Dear colleague,

Two records of one ageing run, the mean precipitate radius and the matrix resistivity, separate the interfacial energy $\gamma$ from the diffusivity $D$. I take a model Al-Sc alloy with precipitates of composition Al$_3$Sc, and ask which ageing times serve you best.

## Premises and dimensions

Concentrations $c$ are atomic fractions of Sc, and both phases have the same atomic volume $\Omega$. The precipitate has $c_p=1/4$, the matrix at a flat interface has $c_e$, and $\Delta=c_p-c_e$. Particles are unstressed spheres of small volume fraction, $\gamma$ is isotropic, and growth is limited by quasi-steady diffusion. The excess $s=c-c_e$ is much smaller than $\Delta$.

Suppose ripening obeys

$$\bar R^3=Kt,\qquad s=(\kappa t)^{-1/3}.$$

Then $K$ is a volume per time and $\kappa$ an inverse time. The one length of the form $K^m\kappa^n$ is $(K/\kappa)^{1/3}$, and the one diffusivity is $(K^2\kappa)^{1/3}$. Dimensions leave the prefactors open, and these may depend on $c_e$ and $c_p$.

## The prefactors

In a particle of radius $R$, the quantity $c_p\mu_{\rm Sc}+(1-c_p)\mu_{\rm Al}$ is raised by $2\gamma\Omega/R$. For an ideal solution the linearised equilibrium condition gives

$$c_R-c_e=\frac{c_e l}{R},\qquad l=\frac{2\gamma\Omega(1-c_e)}{\Delta\,k_BT}.$$

A particle at the critical radius $R^*$ neither grows nor shrinks, so $s=c_el/R^*$. The solute balance at the interface then reads

$$\frac{dR}{dt}=\frac{A}{R}\left(\frac1{R^*}-\frac1R\right),\qquad A=\frac{Dc_el}{\Delta}.$$

With $R^{*3}=Kt$ and $z=R/R^*$,

$$\frac{dz}{d\ln t}=\frac AK\,\frac{z-1}{z^2}-\frac z3 .$$

The Lifshitz-Slyozov-Wagner (LSW) solution is the one for which the maximum of the right side is zero. This happens at $z=3/2$ and gives $K/A=4/9$.

The shape of the size distribution is then stationary. At fixed precipitate volume the number density $N$ falls as $1/t$. Let $S(z)$ be the fraction of particles larger than $zR^*$. The product $NS$ is constant along each particle's path, so $d\ln S/d\ln t=1$, and with $S(0)=1$

$$S=\left(1+\frac z3\right)^{-4/3}\left(1-\frac{2z}3\right)^{-5/3}\exp\left(-\frac{z}{3/2-z}\right),\quad 0\le z<\frac32 .$$

Its integral is 1, hence $\bar R=R^*$. The third moment is $\overline{R^3}=m_3\bar R^3$ with $m_3=3\int_0^{3/2} z^2S\,dz=$ 1.13. Therefore

$$N=\frac{3\phi_e}{4\pi m_3Kt},\qquad c_el=\left(\frac K\kappa\right)^{1/3},\qquad D=\frac94\,\Delta\,(K^2\kappa)^{1/3},$$

where $\phi_e$ is the final volume fraction. The interfacial energy follows as

$$\gamma=\frac{k_BT\,\Delta}{2\Omega c_e(1-c_e)}\left(\frac K\kappa\right)^{1/3}.$$

## Numbers for the model alloy

Let the resistivity, read at one fixed temperature, be linear in the matrix composition with coefficient $a$, and let the precipitates add nothing. The excess over the final value is then $\epsilon=as$.

Take ageing at 623 K and made-up fits with $K=$ 2 × 10⁻⁴ nm³/s and $\epsilon_1=$ 2.5 × 10⁻¹¹ Ω m on the fitted $t^{-1/3}$ line at $t_1=$ 4 × 10⁶ s. The assumed parameters are $a=$ 3 × 10⁻⁶ Ω m per unit atomic fraction, $c_e=$ 5 × 10⁻⁵, $\Omega=$ 0.0166 nm³ and an initial Sc fraction $c_0=$ 10⁻³. The results are

- $\bar R(t_1)=$ 9.28 nm and $\kappa=$ 4.32 × 10⁸ s⁻¹;
- $l=$ 1.55 nm and $\gamma=$ 0.100 J/m²;
- $D=$ 1.45 × 10⁻¹⁸ m²/s;
- $N(t_1)=$ 1.00 × 10²¹ m⁻³.

## Small and large parameters

**Solubility.** At fixed $K$ and $\kappa$, small $c_e$ gives $D\propto c_p(1-c_e/c_p)$, so $D$ tends to a constant. In contrast,

$$\gamma\propto\frac{c_p}{c_e}\left[1-\left(\frac1{c_p}-1\right)c_e+\dots\right].$$

An error in a small $c_e$ thus passes almost fully into $\gamma$ and hardly into $D$. At $c_e=c_p/2$ the factor $1-c_e/c_p$ has fallen to one half. As $c_e\to c_p$, with $s\ll\Delta$ kept, both results vanish linearly in $\Delta$.

**Calibration.** Since $\kappa^{1/3}\propto a$ at given $\epsilon$, $D$ scales as $a$ and $\gamma$ as $1/a$. The product $Dc_el=\tfrac94\Delta K$ is independent of $a$.

**Supersaturation.** Solute conservation gives

$$\phi_e-\phi=\frac{(1-\phi_e)s}{\Delta-s},\qquad \phi_e=\frac{c_0-c_e}{\Delta}.$$

For $s\ll\Delta$ the deficit falls as $t^{-1/3}$. At the other end, $s=c_0-c_e$ gives $\phi=0$. At $t_1$ the deficit is 0.874 percent of $\phi_e$. If $N$ and $\overline{R^3}$ are both counted, $(4\pi/3)N\overline{R^3}=\phi$ shows this deficit directly.

**Radius against capillary length.** For $c\ll c_p$ the unexpanded equilibrium condition is $c_R=c_e e^{l/R}$. At a given critical radius

$$s=\frac{c_el}{R^*}\left(1+\frac{l}{2R^*}+\dots\right)\quad(R^*\gg l),\qquad s\simeq c_ee^{l/R^*}\quad(R^*\ll l).$$

The crossover is at $R^*=l$, which the law $R^{*3}=Kt$ places at $t_l=l^3/K$. At a critical radius of 9.28 nm the full expression exceeds the linear one by a factor 1.09.

**Clock.** Let the record start with an LSW distribution of mean radius $R_0$, and keep the linear capillary law. Shifting time gives, with $\tau=R_0^3/K$,

$$\bar R^3=K(t+\tau),\qquad s=[\kappa(t+\tau)]^{-1/3},\qquad N=\frac{N_0}{1+t/\tau}.$$

| | $t\ll\tau$ | $t\gg\tau$ |
|---|---|---|
| $s$ | $s_0(1-t/3\tau)$ | $(\kappa t)^{-1/3}(1-\tau/3t)$ |
| $N$ | $N_0(1-t/\tau)$ | $(N_0\tau/t)(1-\tau/t)$ |

If you form $\bar R^3/t$ and $1/(s^3t)$ from one pair of readings, both are too large by $1+\tau/t$. The factor cancels in $c_el$, so $\gamma$ is free of the clock error, while $D$ comes out too large by $1+\tau/t$. The slopes of $\bar R^3$ and $s^{-3}$ against $t$ remove it.

**Baseline.** Let the final resistivity be misjudged so that $\epsilon$ reads $\epsilon+\delta$. Then $\gamma$ is multiplied by $1+\delta/\epsilon$ and $D$ is divided by it. The relative error $|\delta|/\epsilon=(t/t_\delta)^{1/3}$ grows with time and reaches one at $t_\delta=t_1(\epsilon_1/|\delta|)^3$.

## The best single ageing time

To first order, the clock and baseline errors of $D$ from one pair of readings are bounded by

$$\frac{|\delta D|}{D}\le\frac\tau t+\left(\frac t{t_\delta}\right)^{1/3}.$$

Setting the derivative of the bound to zero gives

$$t_{\rm opt}=(3\tau)^{3/4}t_\delta^{1/4},\qquad \left.\frac{|\delta D|}{D}\right|_{\rm bound}=\frac{4\tau}{t_{\rm opt}}=\frac{4}{3^{3/4}}\left(\frac{\tau}{t_\delta}\right)^{1/4}.$$

With an assumed $R_0=$ 3 nm and an assumed $|\delta|=$ 5 × 10⁻¹² Ω m, the model's times are

| Crossover | Time (s) |
|---|---|
| capillary, $t_l$ | 1.85 × 10⁴ |
| clock, $\tau$ | 1.35 × 10⁵ |
| optimum, $t_{\rm opt}$ | 2.40 × 10⁶ |
| baseline, $t_\delta$ | 5.00 × 10⁸ |

The bound at the optimum is 22.5 percent. Because it scales as $(\tau/t_\delta)^{1/4}$ and $t_\delta\propto|\delta|^{-3}$, halving the baseline error lowers it by a factor $2^{3/4}$. Halving $R_0$ has the same effect, since $\tau\propto R_0^3$. For $D$, a finer starting distribution is therefore worth as much as an equally improved baseline.

The ageing time $t$ is varied in the figure, which shows the bound on $|\delta D|/D$ and its two terms for the fitted $K$ and resistivity line, with $R_0=$ 3 nm and $|\delta|=$ 5 × 10⁻¹² Ω m held fixed. The clock term dominates at short times and the baseline term at long times. Their sum has a broad minimum at $t_{\rm opt}$, where the baseline term is three times the clock term.

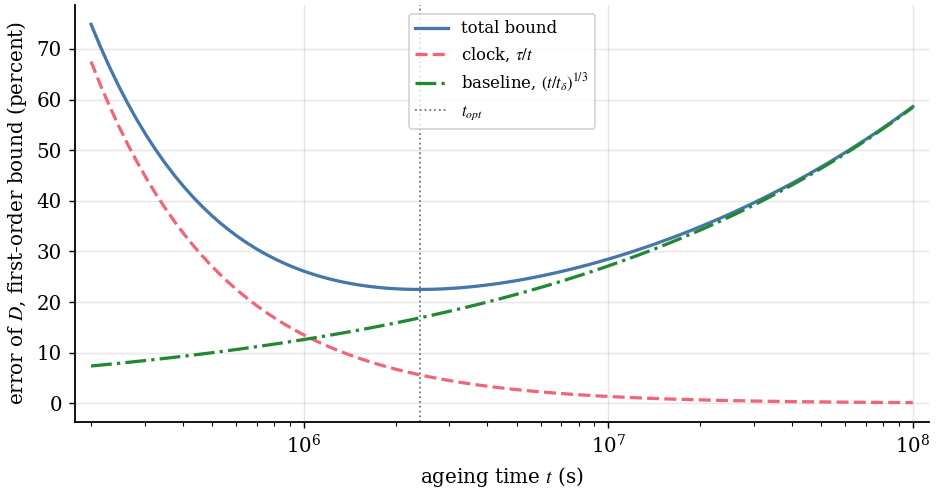

